Gap radius around a particle on an electrostatic chuck: what the assumption of uniform pressure costs

A particle of height h between a mask blank and a flat chuck holds the blank off the chuck over a circle of radius a. For a uniform clamping pressure p₀ and a blank of bending stiffness D,

a₀ = (64 D h/p₀)^(1/4),  F₀ = π p₀ a₀²/2,

where F₀ is the force on the particle. An electrostatic chuck at fixed voltage pulls less strongly where the gap is open, so its pressure is not uniform over the circle. This tutorial derives the first correction to a₀ and F₀ from that effect and evaluates it for a chuck pressure reduced to 3 kPa during loading.

1. Premises and conventions

The blank is an elastic plate that obeys classical thin-plate theory: small slopes, no transverse shear deformation and no stretching of the middle plane. The chuck is flat and rigid. The particle is rigid and acts at one point, r = 0. The clamping pressure is the one distributed load, and the plate is large enough to contain the whole gap circle.

The height of the plate's back side above the chuck is w(r), positive upward. The clamping pressure p is positive when it pulls the plate down. A prime means d/dr, and M stands for the Laplacian of w:

M = w″ + w′/r = (1/r)(r w′)′.

M is a curvature, not a bending moment. Inside the gap, 0 < r < a, vertical equilibrium gives

D (1/r)(r M′)′ = −p.  (1)

The upward point force F sets the behaviour at the centre:

2πD r M′ → F as r → 0.  (2)

At the centre w(0) = h. At the edge of the gap the plate meets the chuck, so w(a) = 0 and w′(a) = 0. Outside the edge the plate is flat and carries no bending moment. The chuck can push on the plate along the edge, but it cannot apply a concentrated moment there, so the radial moment is continuous and vanishes at r = a. With w′(a) = 0 this means w″(a) = 0. The three edge conditions are therefore

w(a) = w′(a) = w″(a) = 0, and hence M(a) = 0.  (3)

2. Where uniform pressure enters

It helps to keep p(r) general for as long as possible. Multiply (1) by r v(r)/D, where v is a function still to be chosen, and integrate from 0 to a. Two integrations by parts give

−(1/D) ∫ p v r dr = [v r M′ − v′ r M] + ∫ (r v′)′ M dr.  (4)

All integrals run from 0 to a, and square brackets mean the value at a minus the value at 0.

First choice: v = r² ln(r/a). This function vanishes at r = a and tends to zero at r = 0. Near the centre M grows as ln r by (2), which is too slow to leave a boundary term. The first bracket in (4) is therefore zero. The Laplacian of v is 4 ln(r/a) + 4, so the last integral becomes

∫ [4 ln(r/a) + 4] (r w′)′ dr = [(4 ln(r/a) + 4) r w′] − 4 ∫ w′ dr = 0 + 4h.

The result is a relation between particle height and gap radius for any axisymmetric pressure:

h = (1/4D) ∫ p(r) r³ ln(a/r) dr.  (5)

Second choice: v = 1 − r²/a². Now v(0) = 1, and (2) leaves the boundary term −F/(2πD). The Laplacian of v is the constant −4/a², and the last integral vanishes because r w′ is zero at both ends. This gives the force:

F = 2π ∫ p(r) (1 − r²/a²) r dr.  (6)

Uniform pressure has not been used so far. It enters when p(r) is taken out of the integrals (5) and (6) as a constant p₀. With ρ = r/a,

∫₀¹ ρ³ ln(1/ρ) dρ = 1/16 and ∫₀¹ (1 − ρ²) ρ dρ = 1/4,

so that h = p₀a⁴/(64D) and F = πp₀a²/2. These are the two formulas at the top. The corresponding shape follows from (1) to (3):

w = h u(ρ),  u(ρ) = 1 − ρ⁴ + 4ρ² ln ρ.  (7)

The downward load on the gap circle is πp₀a₀². The particle carries half of it, and the chuck carries the other half as a line reaction along the edge of the gap.

3. How the electrostatic pressure depends on the gap

Take a chuck electrode at voltage V, covered by a dielectric of thickness d and relative permittivity κ. The back side of the blank has a grounded conducting film. There is no free charge on the dielectric surface, and a blank in contact leaves no residual gap. The layers are treated as locally parallel, and the space between blank and chuck has permittivity ε₀.

Let E be the field in the open gap. Continuity of the displacement makes the field in the dielectric E/κ. The voltage is then V = E w + E d/κ. With the electrical thickness

g = d/κ,

the field is E = V/(g + w). The pull on the conducting film is ε₀E²/2 per unit area, so

p(w) = p₀/(1 + w/g)²,  p₀ = ε₀V²/(2g²).  (8)

The pressure p₀ belongs to the region in contact. Above the gap the pressure is lower, and the length that decides by how much is g, not the physical thickness d. For w small compared with g,

p(w) = p₀ (1 − 2w/g + …).  (9)

The expansion parameter of the whole problem is therefore h/g.

4. The first correction to the radius

Insert (9) into (5). The term 2w/g is already of first order in h/g, so the shape (7) may be used for w in it. A change of shape would alter the result in second order. With ρ = r/a, where a is the corrected radius,

h = (p₀a⁴/4D) [1/16 − (2h/g) J],  J = ∫₀¹ u(ρ) ρ³ ln(1/ρ) dρ.

The integral needs two standard results, ∫₀¹ ρⁿ ln(1/ρ) dρ = 1/(n+1)² and ∫₀¹ ρⁿ ln²ρ dρ = 2/(n+1)³:

J = 1/16 − 1/64 − 4 × 2/216 = 3/64 − 1/27 = (1/16)(17/108).

Hence

h = (p₀a⁴/64D) [1 − (17/54) h/g].  (10)

Solving for a at given h and expanding the fourth root gives the corrected radius:

a = a₀ [1 + (17/216) h/g].  (11)

The gap becomes wider, because a weaker pull needs a larger area to bend the plate down from the same height.

The coefficient 17/216 is 0.0787, much smaller than the factor 2 in (9). Two steps account for the reduction. First, (5) weights the pressure with ρ³ ln(1/ρ). This weight vanishes at the particle, where the gap is highest, and peaks at ρ = e^(−1/3) = 0.717, where the gap height is 0.0518 h. The weighted mean gap height is 16J h = (17/108) h. Second, the radius depends on the pressure through a fourth root, which divides the relative change by 4. The product 2 × (17/108)/4 is 17/216.

The first of these two steps, the weighting of the pressure in (5), is plotted here as the weight ρ³ ln(1/ρ), enlarged four times, together with the gap height w/h of the uniform-pressure shape (7). The weight is small near the particle, where the gap is high, and reaches its peak where the gap is nearly closed.

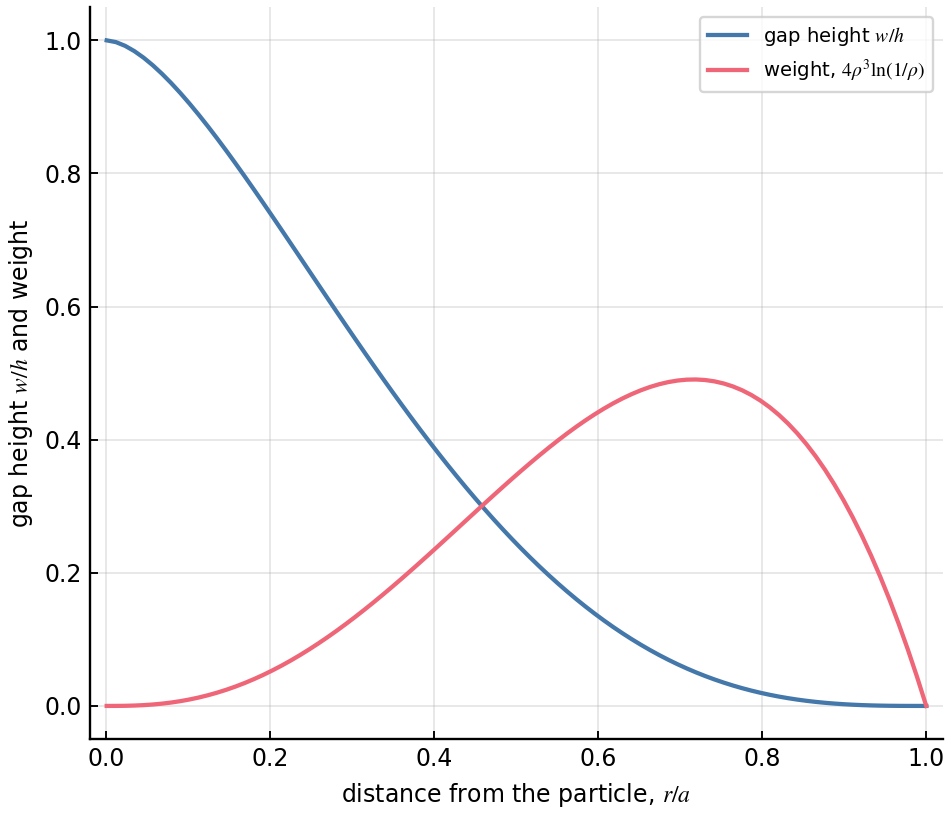

5. The first correction to the force

The same substitution in (6) gives

F = 2πp₀a² [1/4 − (2h/g) K],  K = ∫₀¹ u(ρ) (1 − ρ²) ρ dρ = 5/72,

or F = (πp₀a²/2) [1 − (5/9) h/g]. Here a is still the corrected radius. From (11), a² = a₀² [1 + (17/108) h/g], and so

F = F₀ [1 − (43/108) h/g].  (12)

Two effects oppose each other: the circle grows, but the pull per unit area falls. The second is larger, and the particle carries less force than the uniform-pressure formula states.

An energy argument confirms (12) without using (5) or (6). Let U(h) be the lowest sum of bending energy and electrostatic energy at fixed voltage, with the energy of the voltage source included. Raising the particle slowly by dh costs the work F dh = dU. The electrostatic part per unit area is

∫₀ʷ p dw̃ = p₀w/(1 + w/g) = p₀ (w − w²/g + …).

The new term is −p₀w²/g. Because the original shape minimises the original energy, the first-order change of U is this term evaluated on the original shape:

δU = −(2πp₀h²a₀²/g) ∫₀¹ u² ρ dρ = −(2πp₀h²a₀²/g) (1/10)(43/108).

Since a₀² is proportional to √h, δU is proportional to h^(5/2), and δF = dδU/dh = (5/2) δU/h. Dividing by F₀ = πp₀a₀²/2 gives δF/F₀ = −(43/108) h/g, in agreement with (12).

6. A bracket that needs no expansion

The relation (5) also bounds the radius for the full pressure law (8). The bound needs 0 ≤ w ≤ h inside the gap, which can be shown as follows.

By (1), r M′ decreases with r as long as p is positive. It starts at F/(2πD), which is positive by (6). It ends at (F − P)/(2πD), where P is the total load on the circle. Equation (6) weights every part of that load with a factor below 1 away from the centre, so F < P and the end value is negative. M therefore first rises and then falls. It starts from −∞ and ends at zero, so it is negative in an inner zone and positive in an outer zone. The integral of r M from 0 to r is r w′. It first decreases from zero and then increases back to zero at r = a, so w′ is negative in between. The height falls steadily from h to 0.

The pressure in the gap thus lies between p₀/(1 + h/g)² and p₀. Inserting these two limits in (5) gives

a₀ ≤ a ≤ a₀ (1 + h/g)^(1/2).  (13)

The lower limit shows that the weaker pull can never make the gap smaller than a₀ under the stated premises.

7. The size of the correction at reduced chuck pressure

Consider a model square blank with a side of 152 mm and a thickness t of 6.35 mm, with a particle of height 0.5 µm at its centre. The assumed elastic constants are a Young's modulus Y of 70 GPa and a Poisson ratio ν of 0.2. The assumed chuck dielectric has a thickness of 50 µm and a relative permittivity of 10. The results below belong to this model.

Step 1, stiffness: D = Y t³/[12(1 − ν²)] = 1560 N m.

Step 2, electrical thickness: g = d/κ = 5 µm, and so h/g = 0.100.

Step 3, voltage: from (8), V = g (2p₀/ε₀)^(1/2) = 130 V gives the contact pressure of 3 kPa.

Step 4, uniform-pressure result: a₀ = 63.8 mm and F₀ = 19.2 N.

Step 5, first correction: the radius grows by 0.787 percent, which is 0.502 mm, to a = 64.33 mm. The force changes by −3.98 percent, which is −0.764 N, to F = 18.4 N.

Step 6, bracket: by (13) the radius for the full pressure law lies between 63.8 mm and 66.9 mm. The upper limit is below half the side of the blank, so the gap circle fits on the plate.

Directly above the particle, the full law (8) lowers the pressure by 17.4 percent. The first-order change of the radius is smaller than this by more than a factor of ten, for the two reasons given in section 4.

The same model gives these values for other particle heights at 3 kPa:

Height 0.1 µm: a₀ = 42.7 mm, increase of radius 0.0672 mm, change of force −0.796 percent.
Height 0.2 µm: a₀ = 50.8 mm, increase of radius 0.160 mm, change of force −1.59 percent.
Height 0.5 µm: a₀ = 63.8 mm, increase of radius 0.502 mm, change of force −3.98 percent.

The increase of radius is proportional to h^(5/4), because a₀ contributes h^(1/4) and the relative correction contributes h.

8. What the reduced pressure changes

The relative corrections in (11) and (12) contain h and g but not p₀. Lowering the voltage reduces p₀ and leaves g as it is. At a given particle height, the percentages are therefore the same at loading pressure and at full clamping pressure.

The absolute shift of the gap edge does depend on pressure. It is proportional to a₀, and thus to p₀^(−1/4). Raising the pressure by a factor of 4 shrinks both the gap radius and its correction by a factor of √2. The force F₀ = 4π(D h p₀)^(1/2) doubles in the same step.

9. Reading a particle height from a gap radius

Suppose the gap radius is known and the particle height is wanted. The uniform-pressure formula gives the apparent height

hₐ = p₀a⁴/(64D).

By (10), hₐ = h [1 + (17/54) h/g] to first order. The apparent height is too large, and the corrected one is

h = hₐ [1 − (17/54) hₐ/g].  (14)

For a made-up radius reading of 60 mm on the model blank at 3 kPa, the apparent height is 0.390 µm and the corrected height is 0.381 µm. The correction is 2.46 percent of the apparent height. Its coefficient is four times that of the radius correction, because the height depends on the fourth power of the radius.